Bowing band cast by a tapered mask edge

A tapered edge of an amorphous carbon mask turns vertical ions toward the opposite side of a trench. When the trench is cut through a stack of SiO₂ and Si₃N₄ layers, these ions strike a sharply bounded band of its wall. The position, length and flux of the band follow from the shape of the edge, the gap to the opposite wall, the incident ion flux and the law of reflection.

Geometry, premises and result

The trench is long and uniform along its length, so the problem is posed in a cross-section. The mask edge has a flat facet of vertical height h, inclined at angle b from the vertical, with 0 < b < π/4. The opening widens upward along the facet. At the foot of the facet the gap to the opposite wall is w. Below the foot, both sides of the trench are vertical. Each side consists of the straight lower part of the mask and, flush with it, the side of the stack.

The origin F is the facet foot. The coordinate x runs horizontally toward the opposite wall, and z runs downward. The opposite wall is the line x = w. A facet point at height s above the foot has coordinates

(x, z) = (−s tan b, −s), 0 ≤ s ≤ h.

The ions arrive vertically with a steady, uniform flux J, counted per unit horizontal area and time. Every ion that meets the facet is reflected specularly. Between collisions with surfaces the ions fly straight, without fields, gas collisions or mutual interaction. The flux sought on the wall is that of ions reflected once, by the facet, counted per unit wall area and time. Their flight to the wall is taken as unobstructed, and the conditions for this are derived below.

The result has three parts:

lower end of the band: z₁ = w cot 2b below the foot, (1)
length of the band: L = h/(2 cos² b), (2)
flux in the band: J_w = J sin 2b. (3)

The band extends upward from z₁ to z₂ = z₁ − L.

First derivation: tracing the ions and counting them

The incoming direction is u = (0, 1). The unit normal of the facet that points into the open space is n = (cos b, −sin b), so u·n = −sin b. Specular reflection reverses the normal component of the direction and keeps the tangential one:

v = u − 2(u·n)n
= (0, 1) + 2 sin b (cos b, −sin b)
= (sin 2b, cos 2b). (4)

The reflected ion therefore travels at angle 2b from the vertical. Since 2b < π/2, it moves downward and toward the opposite wall.

An ion reflected at height s has the horizontal distance w + s tan b to cover. By (4) it descends by cot 2b for each unit of horizontal travel. It started at z = −s, so it reaches the wall at

z(s) = −s + (w + s tan b) cot 2b. (5)

The double-angle formula cot 2b = (1 − tan² b)/(2 tan b) gives

tan b cot 2b = (1 − tan² b)/2.

The coefficient of s in (5) becomes

−1 + (1 − tan² b)/2 = −(1 + tan² b)/2 = −1/(2 cos² b).

Hence

z(s) = w cot 2b − s/(2 cos² b). (6)

The map from facet height to wall depth is linear and decreasing. The foot, s = 0, supplies the lower end z₁ = w cot 2b, which is (1). The head of the facet, s = h, supplies the upper end. The difference of the two depths is h/(2 cos² b), which is (2).

The flux follows from a count of ions. Take a facet strip between s and s + ds, and unit length along the trench. The horizontal projection of the strip has width tan b ds, so the strip receives J tan b ds ions per unit time. By (6) these ions land on a wall strip of height

|dz| = ds/(2 cos² b).

Each ion that leaves the facet strip arrives on this wall strip. The wall flux is therefore

J_w = J tan b ds/|dz| = 2J tan b cos² b = 2J sin b cos b = J sin 2b.

This is (3). It does not contain s, so the flux is uniform over the band.

Second derivation: the image of the wall

The second method leaves the ions on their vertical lines and reflects the target instead. Specular reflection at a flat mirror has an equivalent statement: the reflected path is the mirror image of the straight continuation of the incoming path. Reflect the opposite wall in the line that contains the facet. An ion then strikes the real wall at a point Q exactly when its straight continuation through the facet strikes the image wall at the image point Q′. Reflection preserves lengths, so a band and its image have equal length and receive equal numbers of ions.

Extend the facet line downward until it meets the wall line at P. The horizontal distance from F to P is w, and the line is inclined at b from the vertical. Thus P lies at depth w cot b, and

FP = w/sin b.

P lies on the mirror line and is its own image. The real wall makes the angle b with the line PF. The image wall passes through P and makes the angle b with PF on the other side. It is therefore inclined at 2b from the vertical and rises from P away from the real wall.

Consider first the ion that meets the facet at its foot. Its continuation is the vertical line downward from F. Let this line meet the image wall at Q′. In the triangle FQ′P, the angle at F lies between the facet line and the vertical, and equals b. The angle at P lies between the facet line and the image wall, and also equals b. The triangle is isosceles with base FP, so

PQ′ = FP/(2 cos b) = w/(2 sin b cos b) = w/sin 2b.

The real point Q lies at the same distance from P, measured upward along the real wall. Its depth is

w cot b − w/sin 2b = w(2 cos² b − 1)/sin 2b = w cot 2b.

This is the end of the band that belongs to the foot, in agreement with (1).

Now take all the ions that meet the facet. Their continuations fill a vertical beam of horizontal width h tan b, bounded on one side by the line through F. The image wall crosses this beam at angle 2b from the vertical. A piece of the image wall of length L has horizontal projection L sin 2b, and this projection must equal the width of the beam:

L = h tan b/sin 2b = h/(2 cos² b).

This is (2). The rest of the beam lies farther from P than Q′ does, measured along the image wall. On the real wall the rest of the band therefore lies farther above P than Q does, which makes Q the lower end.

The flux needs no further map. A piece dℓ of the image wall within the beam has horizontal projection dℓ sin 2b. Per unit length of trench it receives J sin 2b dℓ ions per unit time. The corresponding piece of the real wall has the same length and receives the same number, so its flux is J sin 2b, as in (3).

Conditions for an unobstructed band

The reflected direction has a positive component along the facet normal:

v·n = sin 2b cos b − cos 2b sin b = sin b > 0.

The ion therefore stays on the open side of the facet line and of its downward extension. Below the foot, that extension lies at x = z tan b > 0, so the ion also clears the vertical wall under its own facet.

Two conditions remain. First, the whole band must lie on the vertical part of the opposite side. If that side is vertical only from the level of the foot downward, this requires z₂ ≥ 0, or

h ≤ 2w cot 2b cos² b = w cot b cos 2b. (7)

A similar facet on the opposite mask edge then causes no obstruction. It lies at x ≥ w, and an ion bound for z ≥ 0 remains at x < w until it arrives.

Second, the trench floor must lie at or below the lower end of the band. For a floor at depth D below the foot,

w cot 2b ≤ D, or tan 2b ≥ w/D. (8)

The ion descends throughout its flight, so condition (8) keeps its whole path above the floor or, at the limit, ends it at the corner.

A model trench in an oxide and nitride stack

All sizes, taper angles and the flux in this example are assumed. The gap is w = 100 nm and the facet height is h = 200 nm. The straight part of the mask extends 400 nm below the foot. Under it lie alternating SiO₂ and Si₃N₄ layers, each 30 nm thick, and the trench floor is 2000 nm below the foot. The vertical ion flux is J = 10¹⁶ cm⁻² s⁻¹.

For a taper of b = 5°, equations (1) to (3) give a band from 466 nm to 567 nm below the foot. Its length is 101 nm and its flux is 1.74 × 10¹⁵ cm⁻² s⁻¹. Both conditions (7) and (8) hold. The band starts below the straight part of the mask, so it lies entirely on the stack. Counted from the mask, it touches layers 3 to 6. Since the band is longer than one layer is thick, it reaches both materials.

The next table takes the assumed tapers b = 4°, 5° and 6°, while w, h and the position of the foot stay fixed. Depths are measured from the foot, and entries are rounded separately.

b (degrees) | upper end (nm) | lower end (nm) | length (nm) | J_w/J
4 | 611 | 712 | 100 | 0.139
5 | 466 | 567 | 101 | 0.174
6 | 369 | 470 | 101 | 0.208

At 6° the band straddles the boundary between mask and stack. The upward shift follows from the derivative of (1),

dz₁/db = −2w/sin² 2b,

with b in radians. At 5° the lower end rises at a rate of 116 nm per degree of added taper. The flux rises as well, since sin 2b increases throughout 0 < b < π/4.

The two ends of the band are compared with the boundary between mask and stack as the taper varies, for w = 100 nm, h = 200 nm and a boundary fixed 400 nm below the foot; greater depths are plotted higher. Over the plotted range, the band lies entirely on the stack for tapers below 5.64°, then straddles the boundary, and lies entirely on the mask above 7.02°.

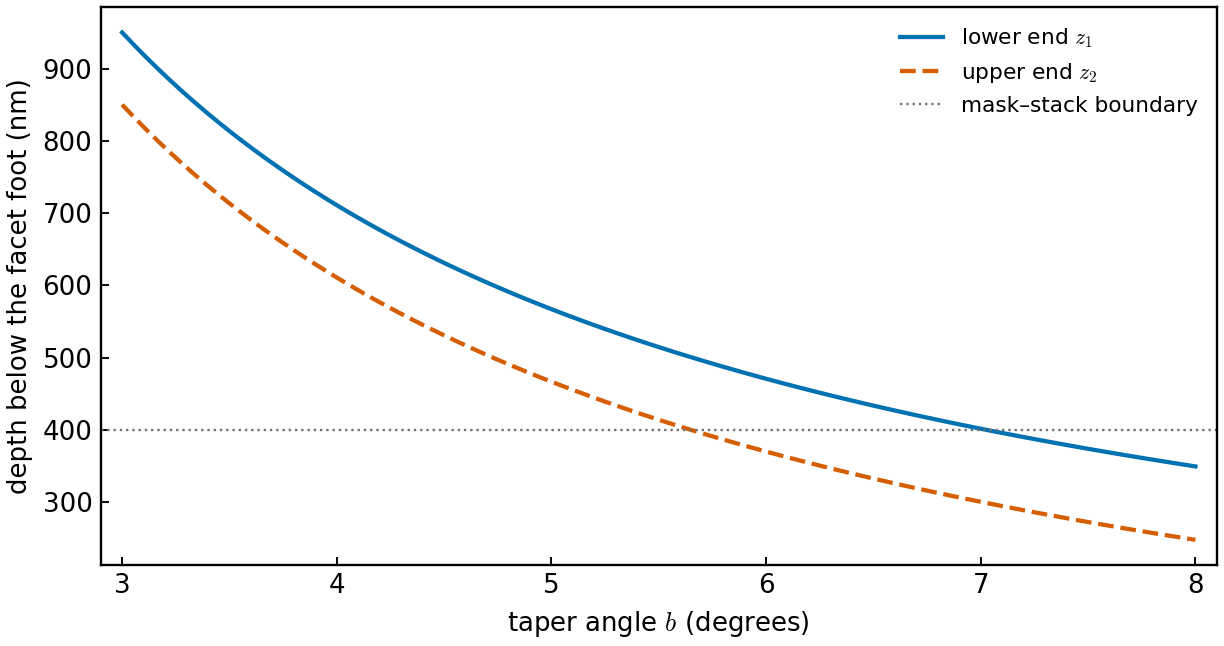

The flux gives an initial bowing rate once a removal law is chosen. Suppose that each ion reflected once by the facet removes a volume Ω where it strikes the wall, and that nothing else removes or adds wall material. The wall then recedes at the initial speed

ΩJ sin 2b

inside the band and stays in place outside it. With separate volumes Ω_ox for SiO₂ and Ω_nit for Si₃N₄, neighbouring layers within the band recede at initial speeds in the ratio Ω_ox/Ω_nit, because they receive the same flux at the same angle.

What each route assumes

Both routes use the stated premises: a uniform trench, a flat facet, vertical ions, specular reflection, straight flight and an unobstructed path. The positions of the two ends use these geometric premises alone. The value of the flux also uses a steady, uniform J and reflection of every ion. If each ion is instead reflected with the same probability R and otherwise lost, every count is multiplied by R. The mean flux becomes RJ sin 2b, and the ends of the band stay where they are.

The first route applies the law of reflection to the direction of each ion. It then assumes conservation of ions between a facet strip and its wall strip. It also needs a one-to-one map from facet height to wall depth, which (6) supplies because its slope is nonzero. Flatness enters through the constant angle b in that map.

The second route applies the law of reflection in its image form. It assumes that one mirror line serves all the ions, which is where flatness enters, and it uses the preservation of lengths by reflection. The flux then follows from the projection of the tilted image wall onto the horizontal, without the map (6) or its derivative.